# Roughness transfer through one diffusion-limited cycle

## Question

In a model of silicon etching, each cycle oxidises the surface to a mean oxide thickness $\delta$ and then strips all the oxide with HF, leaving the silicon below it untouched. At the start of a cycle the bare surface carries a small wave of amplitude $a$ and wavenumber $k$.

1. Show by two different methods that the amplitude after the cycle is
$$a'=T\,a,\qquad T=\frac{k\delta}{\sinh k\delta}. \tag{1}$$
2. Find the long-wave form after $N$ equal cycles and bound its error.
3. Evaluate the decay for $\delta=$ 3 nm, $N=$ 20 and wavelengths of 40 nm and 10 nm.
4. State what each derivation assumes.

## Model and conventions

The coordinate $z$ points into the silicon, and $z=0$ is the mean plane of the starting surface. The outer oxide surface and the inner oxide–silicon interface are

$$z=a\cos kx,\qquad z=f(x,t)=s(t)+b(t)\cos kx .$$

The oxide takes up the same volume as the silicon it replaces, so the outer surface stays at rest during oxidation. The oxidant concentration $c$ obeys

- $\nabla^2c=0$ in the oxide (quasi-steady diffusion with uniform diffusivity $D$);
- $c=c_0$ at the outer surface, with $c_0$ constant;
- $c=0$ at the inner interface (fast reaction);
- $\rho v_n=-D\,\hat{\mathbf n}\cdot\nabla c$ at the inner interface.

Here $\rho$ is the number of oxidant molecules consumed per unit volume of silicon, $\hat{\mathbf n}$ points into the silicon, and $v_n$ is the interface speed along $\hat{\mathbf n}$. There is no oxide at $t=0$. Terms linear in $a$ and $b$ are kept, and products of them are dropped.

Oxidation ends at $s=\delta$. Stripping exposes the inner interface, so $a'=b$ at $s=\delta$.

## Part 1, first derivation: follow the interface in time

**Concentration.** Write

$$c=c_0\left(1-\frac zs\right)+A(z)\cos kx,\qquad A''=k^2A .$$

At $z=a\cos kx$ the condition $c=c_0$ gives, to first order, $A(0)=c_0a/s$. At $z=s+b\cos kx$ the condition $c=0$ gives $A(s)=c_0b/s$. Therefore

$$A(z)=\frac{c_0}{s}\,\frac{a\sinh k(s-z)+b\sinh kz}{\sinh ks}. \tag{2}$$

**Interface motion.** In terms of $f$, the flux condition is

$$\rho\,\frac{\partial f}{\partial t}=-D\left(\frac{\partial c}{\partial z}-\frac{\partial f}{\partial x}\frac{\partial c}{\partial x}\right).$$

The last product is of second order and drops out. The mean part and the $\cos kx$ part give

$$\rho\,\frac{ds}{dt}=\frac{Dc_0}{s},\qquad
\rho\,\frac{db}{dt}=-DA'(s)=\frac{Dc_0}{s}\,\frac{k\,(a-b\cosh ks)}{\sinh ks}.$$

Dividing the second equation by the first removes the time:

$$\frac{db}{ds}=\frac{k\,(a-b\cosh ks)}{\sinh ks}. \tag{3}$$

**Integration.** Multiply (3) by $\sinh ks$ and collect the terms in $b$:

$$\frac{d}{ds}\bigl(b\sinh ks\bigr)=ka
\quad\Longrightarrow\quad b\sinh ks=kas+C .$$

The interface starts on the outer surface, so $b\to a$ as $s\to0$. The left side then tends to zero, which requires $C=0$. Hence

$$b(s)=a\,\frac{ks}{\sinh ks}, \tag{4}$$

and $s=\delta$ gives (1).

## Part 1, second derivation: integrate the concentration over time

**A problem at the final time alone.** Let $\tau(\mathbf r)$ be the time at which the interface passes the point $\mathbf r$. In the oxide define

$$w(\mathbf r,t)=\frac D\rho\int_{\tau(\mathbf r)}^{t}c(\mathbf r,t')\,dt' .$$

Since $c(\mathbf r,\tau)=0$, differentiating the lower limit adds nothing to the gradient:

$$\nabla w=\frac D\rho\int_\tau^t\nabla c\,dt' .$$

Take the divergence. The integral of $\nabla^2c$ vanishes and the lower limit contributes

$$\nabla^2w=-\frac D\rho\,\nabla c\big|_{t'=\tau}\cdot\nabla\tau .$$

The arrival time satisfies $\nabla\tau=\hat{\mathbf n}/v_n$, and the flux condition gives $-(D/\rho)\,\hat{\mathbf n}\cdot\nabla c=v_n$. Thus

$$\nabla^2w=1. \tag{5}$$

At the current inner interface the time interval has zero length, so $w=0$ and $\nabla w=0$. At the outer surface $w=W=Dc_0t/\rho$, which is the same at every $x$.

**Flat layer.** For $a=b=0$ the solution is $w=(s-z)^2/2$, with $W=s^2/2$.

**Wavy layer.** Put

$$w=\frac{(s-z)^2}{2}+B(z)\cos kx,\qquad B''=k^2B .$$

At $z=s+b\cos kx$, the first-order part of $w=0$ is $B(s)=0$. The first-order part of $\partial w/\partial z=0$ is $b+B'(s)=0$. These two conditions fix

$$B(z)=\frac bk\sinh k(s-z). \tag{6}$$

At $z=a\cos kx$ the value of $w$ must not depend on $x$. To first order,

$$-sa+B(0)=0\quad\Longrightarrow\quad \frac bk\sinh ks=sa .$$

This is $b=a\,ks/\sinh ks$, and setting $s=\delta$ gives (1) again.

## Part 2: many cycles

Each stripped surface is the starting surface of the next cycle, with $z$ measured from its own mean plane. After $N$ equal cycles the amplitude ratio is $T^N$.

Let $y=k\delta$. Euler's product for the hyperbolic sine gives

$$\ln\frac{\sinh y}{y}=\sum_{m=1}^{\infty}\ln\left(1+\frac{y^2}{m^2\pi^2}\right).$$

For $q\ge0$, $q-q^2/2\le\ln(1+q)\le q$. With $\sum m^{-2}=\pi^2/6$ and $\sum m^{-4}=\pi^4/90$, this becomes

$$\frac{y^2}{6}-\frac{y^4}{180}\le\ln\frac{\sinh y}{y}\le\frac{y^2}{6}.$$

Multiplying by $-N$ and exponentiating,

$$e^{-Ny^2/6}\;\le\;T^N\;\le\;e^{-Ny^2/6}\,e^{Ny^4/180}. \tag{7}$$

The long-wave form is therefore

$$T^N\simeq\exp\left(-\frac{Nk^2\delta^2}{6}\right)\quad\text{when}\quad \frac{N(k\delta)^4}{180}\ll1 .$$

For a fixed total etched depth $H=N\delta$ the exponent is $-Hk^2\delta/6$. In this long-wave regime, doubling the oxide thickness and halving the number of cycles doubles the exponent.

## Part 3: numbers

**Wavelength 40 nm.** Here $k\delta=$ 0.471. One cycle multiplies the amplitude by $T=$ 0.9639, and 20 cycles multiply it by 0.4796. The long-wave form gives 0.4770, and the upper bound in (7) is 0.4796. A starting amplitude of 0.5 nm, for which $ka=$ 0.0785, falls to 0.240 nm.

**Wavelength 10 nm.** Here $k\delta=$ 1.88. One cycle multiplies the amplitude by 0.586, and 20 cycles multiply it by 2.27 × 10⁻⁵. The long-wave form gives 7.18 × 10⁻⁶. The full factor is larger than this by a factor of 3.16, so equation (1) must be used for this wave.

The long-wave form drops increasingly far below the full factor $T^N$ as the wavelength shortens. Both are plotted against wavelength on a logarithmic amplitude scale, for $\delta=$ 3 nm and $N=$ 20, with vertical lines at the two wavelengths evaluated here. At 40 nm the curves nearly coincide, while at 10 nm they are clearly apart.

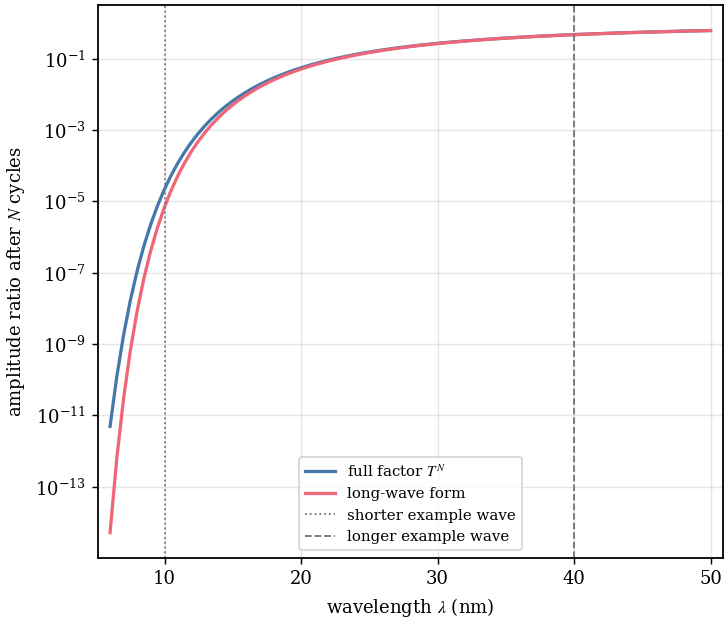

The total etched depth is 60 nm in both cases.

## Part 4: what each route assumes

**Both routes** use the stated model: quasi-steady diffusion with uniform $D$, constant $c_0$ at the outer surface, zero concentration at the inner interface, no volume change, an oxide-free start and complete selective stripping. Both keep terms of first order in the wave amplitude. The parameters $D$, $c_0$ and $\rho$ set the time needed to reach $\delta$, through $\delta^2=2Dc_0t/\rho$, and cancel from $T$.

**The first route** linearises the moving interface at every thickness from zero to $\delta$. It needs the starting condition $b\to a$ as $s\to0$ to fix the integration constant.

**The second route** linearises the layer at its final thickness. It needs a single arrival time $\tau$ for each oxidised point, so the interface must advance without retreating. The oxide-free start enters through the definition of $w$: every point of the oxide has been passed by the interface, which gives the source term in (5) throughout the layer.